# Resistance-error plateau from cyclic back-hopping: solution key

## Premises and data

A magnetic tunnel junction has a free layer and a reference layer, each magnetised up or down along a common axis. A configuration is written as (free, reference). The resistance takes one value in the parallel (P) configurations and another in the antiparallel (AP) ones. A pulse of constant current and duration $t$ is meant to write AP. All results rest on four premises.

1. In P the current reverses the free layer at the rate $k_F>0$. In AP it reverses the reference layer at the rate $k_R>0$; this step is the back-hop. All other transitions have zero rate.
2. Reversals are instantaneous and memoryless, and the rates are constant during the pulse.
3. The rates are unchanged when both layers are reversed.
4. The junction starts in $(\uparrow,\uparrow)$. The configuration at the end of the pulse is retained, and its resistance is read without error.

The **resistance error** $p(t)$ is the probability that the pulse ends in P. A telegraph trace, the resistance recorded against time at the write current, has mean dwell times $\tau_P$ = 10 ns in P and $\tau_{AP}$ = 1000 ns in AP.

## Problem 1. Derive the error and its plateau

**Solution.** The allowed steps form a cycle:

$$
P_1(\uparrow,\uparrow)\xrightarrow{k_F}AP_1(\downarrow,\uparrow)\xrightarrow{k_R}P_2(\downarrow,\downarrow)\xrightarrow{k_F}AP_2(\uparrow,\downarrow)\xrightarrow{k_R}P_1 .
$$

Let $a_1,a_2$ be the probabilities of $P_1,P_2$, and $b_1,b_2$ those of $AP_1,AP_2$. Balancing gain and loss gives

$$
\begin{aligned}
\dot a_1&=-k_Fa_1+k_Rb_2, & \dot b_1&=k_Fa_1-k_Rb_1,\\
\dot a_2&=-k_Fa_2+k_Rb_1, & \dot b_2&=k_Fa_2-k_Rb_2 .
\end{aligned}\tag{1}
$$

Since $p=a_1+a_2$ and $b_1+b_2=1-p$, the equations for $a_1$ and $a_2$ add up to

$$
\dot p=-k_Fp+k_R(1-p)=k_R-Kp,\qquad K=k_F+k_R .
$$

The constant solution is $k_R/K$, and a deviation from it decays as $e^{-Kt}$. With $p(0)=1$,

$$
\boxed{p(t)=\frac{k_R+k_F\,e^{-(k_F+k_R)t}}{k_F+k_R}},\qquad p_\infty=\frac{k_R}{k_F+k_R}. \tag{2}
$$

The derivative $\dot p=-k_Fe^{-Kt}$ is negative, so the error falls monotonically and approaches the plateau $p_\infty$ from above. Integrating this derivative gives a second form of the result:

$$
p(t)=1-k_F\int_0^t e^{-Kt'}\,dt' . \tag{3}
$$

On the plateau the junction keeps moving round the cycle, with equal probability currents $k_Fp_\infty=k_R(1-p_\infty)$ out of P and into P.

## Problem 2. Find the dimensionless groups and evaluate them from the trace

**Solution.** The probability $p$ depends on three quantities, $k_F$, $k_R$ and $t$, which involve one dimension, time. By the Buckingham theorem there are two independent groups. Choose

$$
s=k_Ft,\qquad r=\frac{k_R}{k_F},\qquad\text{so that}\qquad p=\frac{r+e^{-(1+r)s}}{1+r}. \tag{4}
$$

The alternative pair $y=k_Rt=rs$ and $q=1/r$ serves when $k_R$ is the larger rate. Multiplying both rates by a common factor and dividing $t$ by it leaves $p$ unchanged. A junction that is faster in both steps by the same factor therefore approaches the same plateau sooner. With the relaxation time $\tau=1/K$, all pairs of rates collapse onto one curve:

$$
\frac{p-p_\infty}{1-p_\infty}=e^{-t/\tau}.
$$

By premise 2 a dwell in P has the probability density $k_Fe^{-k_Ft}$, whose mean is $1/k_F$. The same argument applies to AP, so $k_F=1/\tau_P$ and $k_R=1/\tau_{AP}$. Hence

$$
p_\infty=\frac{\tau_P}{\tau_P+\tau_{AP}},\qquad \tau=\frac{\tau_P\,\tau_{AP}}{\tau_P+\tau_{AP}} .
$$

The dwells alternate, so by the law of large numbers $p_\infty$ is also the fraction of a long trace spent in P.

The data give $k_F$ = 1.00 × 10⁸ s⁻¹, $k_R$ = 1.00 × 10⁶ s⁻¹ and $r$ = 0.0100. The relaxation time is $\tau$ = 9.90 ns, and the plateau is $p_\infty$ = **0.00990**.

## Problem 3. Treat short and long pulses and locate the crossover

**Short pulses, $t\ll\tau$.** Expanding the integrand of (3) gives

$$
p=1-k_Ft+\tfrac12k_F(k_F+k_R)t^2+O(t^3).
$$

The success probability $1-p$ starts as $k_Ft$, with the relative correction $-t/(2\tau)$. The rate $k_R$ first enters through $\tfrac12k_Fk_Rt^2$, because a back-hop requires an earlier reversal of the free layer.

**Long pulses, $t\gg\tau$.** Factoring the plateau out of (2) gives

$$
p=p_\infty\left[1+e^{-(t-t_\times)/\tau}\right],\qquad t_\times=\tau\ln\frac{k_F}{k_R}. \tag{5}
$$

At $t_\times$ the transient term equals the plateau term, and $p=2p_\infty$. This crossover lies at positive time if $k_F>k_R$. For $t_\times-t\gg\tau$ the transient dominates, and each added interval $\tau$ divides the error by $e$. For $t-t_\times\gg\tau$ the plateau dominates, and the exponential in (5) is its relative correction. That correction has fallen to a fraction $\delta$ at $t_\times+\tau\ln(1/\delta)$.

For small $r$,

$$
t_\times=\frac{\tau_P\ln(1/r)}{1+r}=\tau_P\ln(1/r)\,\bigl[1-r+O(r^2)\bigr].
$$

The plateau thus scales linearly with $r$, while the time needed to reach it scales logarithmically.

For the trace, $t_\times$ = 45.6 ns. The error comes within a fraction $\delta$ = 0.1 of the plateau at 68.4 ns. A tenfold longer AP dwell would lower the plateau to 9.99 × 10⁻⁴ and move the crossover to 69.0 ns.

## Problem 4. Treat small and large values of each rate

**Small $k_R$.** In the variables of (4), equation (3) reads

$$
p=1-\int_0^s e^{-x}e^{-rx}\,dx .
$$

Taylor's theorem gives $e^{-rx}=1-rx+\rho$ with $0\le\rho\le r^2x^2/2$. Integrating term by term, and using $\int_0^\infty\tfrac12x^2e^{-x}dx=1$ for the remainder, yields

$$
p=e^{-s}+r\left[1-(1+s)e^{-s}\right]-R_1,\qquad 0\le R_1\le r^2 . \tag{6}
$$

The bound holds at every pulse length. The first term is the error without back-hopping. The correction is smaller than $r$ in absolute size, but its ratio to $e^{-s}$ grows without bound as $s\to\infty$. At fixed $r$, dropping it therefore fails in relative terms for long pulses.

At $t$ = 50 ns the first term of (6) is 0.006738. The first two terms together give 0.01633, and (2) gives 0.01625.

**Small $k_F$.** Substituting $x=k_Rt'$ in (3) gives $1-p=q\int_0^y e^{-x}e^{-qx}dx$. The same expansion, now in $q$, yields

$$
1-p=q\,(1-e^{-y})-q^2\left[1-(1+y)e^{-y}\right]+R_2,\qquad 0\le R_2\le q^3 . \tag{7}
$$

To leading order the success probability is linear in $k_F$. It grows as $k_Ft$ for $y\ll1$ and levels off at $k_F/k_R$ for $y\gg1$. These two asymptotes cross at $t=\tau_{AP}$.

**Large $k_R$.** At fixed $k_F$ and $t$, the limit $k_R\to\infty$ sends $q\to0$ and $y\to\infty$. Equation (7) becomes

$$
1-p=q-q^2+O(q^3).
$$

The write succeeds with a probability that vanishes as $1/k_R$.

**Large $k_F$.** At fixed $k_R$ and $t$, the limit $k_F\to\infty$ sends $s\to\infty$ and $r=y/s\to0$. The exponential in (4) then falls faster than any power of $r$, leaving

$$
p=r-r^2+O(r^3).
$$

The error vanishes as $1/k_F$. The last two limits are related by $p_\infty(1/r)=1-p_\infty(r)$, and they cross over at $r=1$, where $p_\infty=1/2$. Exchanging the two dwell times of the trace would give a plateau of 0.990.

**Crossover in $k_F$ at fixed pulse length.** The two terms of (2) are equal when $k_Fe^{-Kt}=k_R$, that is, when

$$
s\,e^{-s}=y\,e^{y}.
$$

The left side has its maximum $1/e$ at $s=1$. If $ye^y>1/e$, the plateau term is the larger one for every $k_F$. For the given $k_R$ this applies to pulses longer than 278 ns.

For shorter pulses there are two roots, and the transient dominates between them. The larger root $s_\times$ marks the change from an exponential to an algebraic fall of the error with $k_F$. It obeys $s_\times=L+\ln s_\times$ with $L=\ln(1/y)-y$. Iterating for $L\gg1$ gives

$$
s_\times=L+\ln L+\frac{\ln L}{L}+\dots
$$

At $t$ = 50 ns these three terms give 4.39, and the numerical root is 4.44. The crossover rate is 8.87 × 10⁷ s⁻¹, so the $k_F$ of the trace lies on the algebraic side.

## Problem 5. Find the pulse that meets a target error

**Solution.** Since $p$ falls monotonically from 1 to $p_\infty$, a target $\varepsilon<1$ is reached in finite time if and only if $\varepsilon>p_\infty$. Solving (2) for the time gives

$$
t_\varepsilon=\tau\ln\frac{1-p_\infty}{\varepsilon-p_\infty}
=\frac{\tau_P}{1+r}\left[\ln\frac1\varepsilon-\ln\left(1-r\,\frac{1-\varepsilon}{\varepsilon}\right)\right]. \tag{8}
$$

For $r\ll\varepsilon$, expanding to first order in $r$ gives

$$
t_\varepsilon\simeq\tau_P\left[\ln\frac1\varepsilon+r\left(\frac1\varepsilon-1-\ln\frac1\varepsilon\right)\right].
$$

The correction is positive, because $\ln z<z-1$ for $z>1$. In the opposite regime, $\varepsilon\to p_\infty$ from above, (8) diverges as $-\tau\ln(\varepsilon-p_\infty)$.

For $\varepsilon$ = 0.05, the pulse without back-hopping lasts 30.0 ns. The first-order formula gives 31.6 ns, and (8) gives 31.7 ns.

A target of 1 × 10⁻⁶ lies below the plateau and is met by no pulse length. The condition $\varepsilon>p_\infty$ is equivalent to $\tau_{AP}>\tau_P(1-\varepsilon)/\varepsilon$. At the given $\tau_P$, this target requires a mean AP dwell above 10.0 ms.

## Problem 6. Compare the resistance error with the configuration error

**Solution.** The intended configuration is $AP_1$, in which the reference layer keeps its initial direction. The configuration $AP_2$ has the same resistance with both layers reversed. Define the **configuration error** as $E=1-b_1=p+b_2$.

The differences $u=a_1-a_2$ and $v=b_1-b_2$ obey, by (1),

$$
\dot u=-k_Fu-k_Rv,\qquad \dot v=k_Fu-k_Rv .
$$

Solutions proportional to $e^{-\lambda t}$ require $\lambda^2-K\lambda+2k_Fk_R=0$, so

$$
\lambda_{1,2}=\frac{k_F}{2}\left[1+r\mp\sqrt{1-6r+r^2}\right].
$$

The initial values are $v(0)=0$ and $\dot v(0)=k_F$. For distinct roots they give

$$
v=k_F\,\frac{e^{-\lambda_1t}-e^{-\lambda_2t}}{\lambda_2-\lambda_1},\qquad
b_2=\frac{1-p-v}{2},\qquad E=\frac{1+p-v}{2}. \tag{9}
$$

Both roots have positive real parts, so $v\to0$ and $E\to(1+p_\infty)/2$. For the trace this limit is 0.505.

**Regimes of $r$.** For small $r$, expanding the square root gives $\lambda_1=2k_R[1+r+O(r^2)]$ and $\lambda_2=k_F[1-r+O(r^2)]$. The quadratic is symmetric in the two rates, so for large $r$ the slow root is $\lambda_1=2k_F[1+q+O(q^2)]$.

The roots are complex for $3-2\sqrt2<r<3+2\sqrt2$, that is, between 0.172 and 5.83. In that window

$$
v=\frac{k_F}{\Omega}\,e^{-Kt/2}\sin\Omega t,\qquad \Omega=\tfrac12\sqrt{8k_Fk_R-K^2},
$$

so $v$ oscillates while $p$ remains monotonic. The trace lies below this window, with $1/\lambda_1$ = 495 ns and $1/\lambda_2$ = 10.1 ns.

**First order in $r$.** Take $r\ll1$ and $\lambda_1t\ll1$, so that $e^{-\lambda_1t}$ can be linearised. At zeroth order $b_1=1-e^{-s}$. Inserting this in $da_2/ds=-a_2+rb_1$ gives $a_2=r[1-(1+s)e^{-s}]$, which identifies the correction in (6) as the probability of $P_2$. At this order $db_2/ds=a_2$, and integration gives

$$
b_2\simeq r\left[s-2+(s+2)e^{-s}\right],\qquad E\simeq e^{-s}+r\left(s-1+e^{-s}\right). \tag{10}
$$

Thus $b_2$ starts as $rs^3/6$ and grows as $k_R(t-2\tau_P)$ for $\tau_P\ll t\ll\tau_{AP}$. Setting $dE/ds=r-(1+r)e^{-s}$ to zero locates a minimum:

$$
t_*\simeq\tau_P\ln\left(1+\frac1r\right),\qquad E_{\min}\simeq r\ln\left(1+\frac1r\right).
$$

To leading order in small $r$, $t_*$ coincides with $t_\times$, and $E_{\min}$ exceeds the resistance plateau by the factor $\ln(1/r)$. These formulas give 46.2 ns and 0.0462. Numerical minimisation of (9) gives 46.7 ns and 0.0452.

**Values for the trace.** Equations (2) and (9) give the following probabilities.

| $t$ (ns) | Error without back-hopping, $e^{-k_Ft}$ | Resistance error $p$ | Reversed AP state $b_2$ | Configuration error $E$ |
|---|---|---|---|---|
| 10 | 0.368 | 0.371 | 0.00103 | 0.372 |
| 30 | 0.0498 | 0.0577 | 0.0123 | 0.0700 |
| 50 | 0.00674 | 0.0162 | 0.0294 | 0.0457 |
| 100 | 4.54 × 10⁻⁵ | 0.00994 | 0.0737 | 0.0837 |
| 1000 | 3.72 × 10⁻⁴⁴ | 0.00990 | 0.427 | 0.437 |

The two contributions to $E$, namely $p$ and $b_2$, are equal at 42.8 ns. Between 100 ns and 1000 ns the resistance error changes by less than one percent of its value, while the configuration error rises from 0.0837 to 0.437.

The plot below shows $p$, $b_2$ and $E$ from (2) and (9) against the pulse length, for $\tau_P$ = 10 ns and $\tau_{AP}$ = 1000 ns. Beyond the crossover $t_\times$ = 45.6 ns the resistance error settles on the plateau $p_\infty$ = 0.00990, while $b_2$ keeps growing. The configuration error therefore follows $p$ for short pulses, passes through a minimum of 0.0452 near $t_\times$, and then rises towards 0.505.

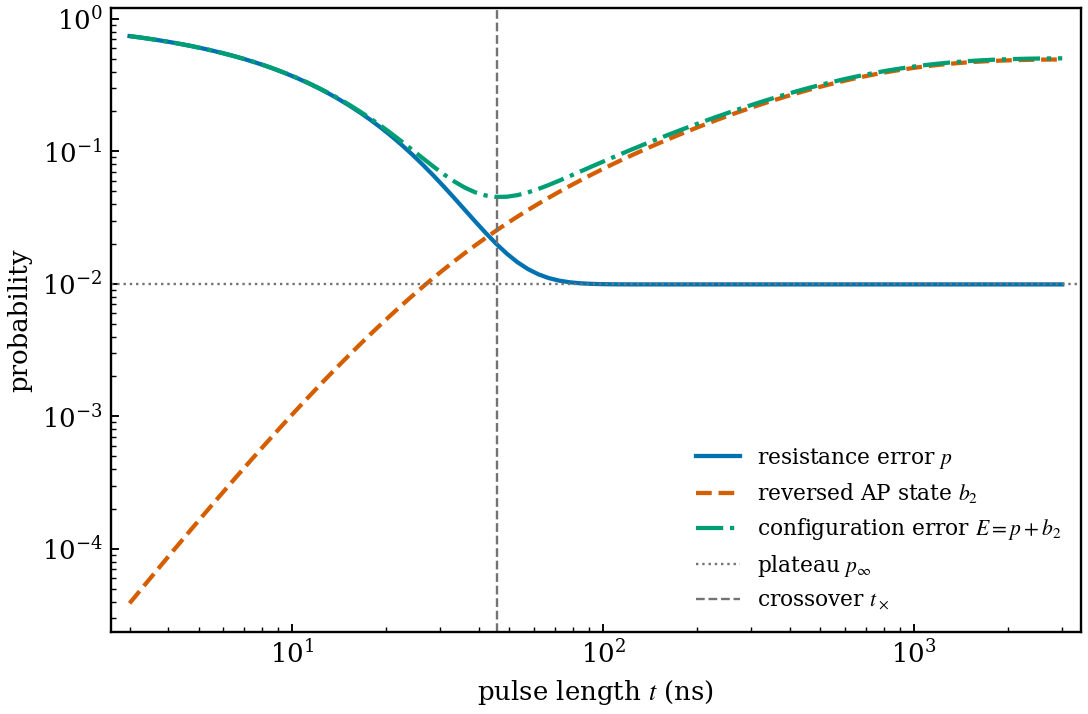

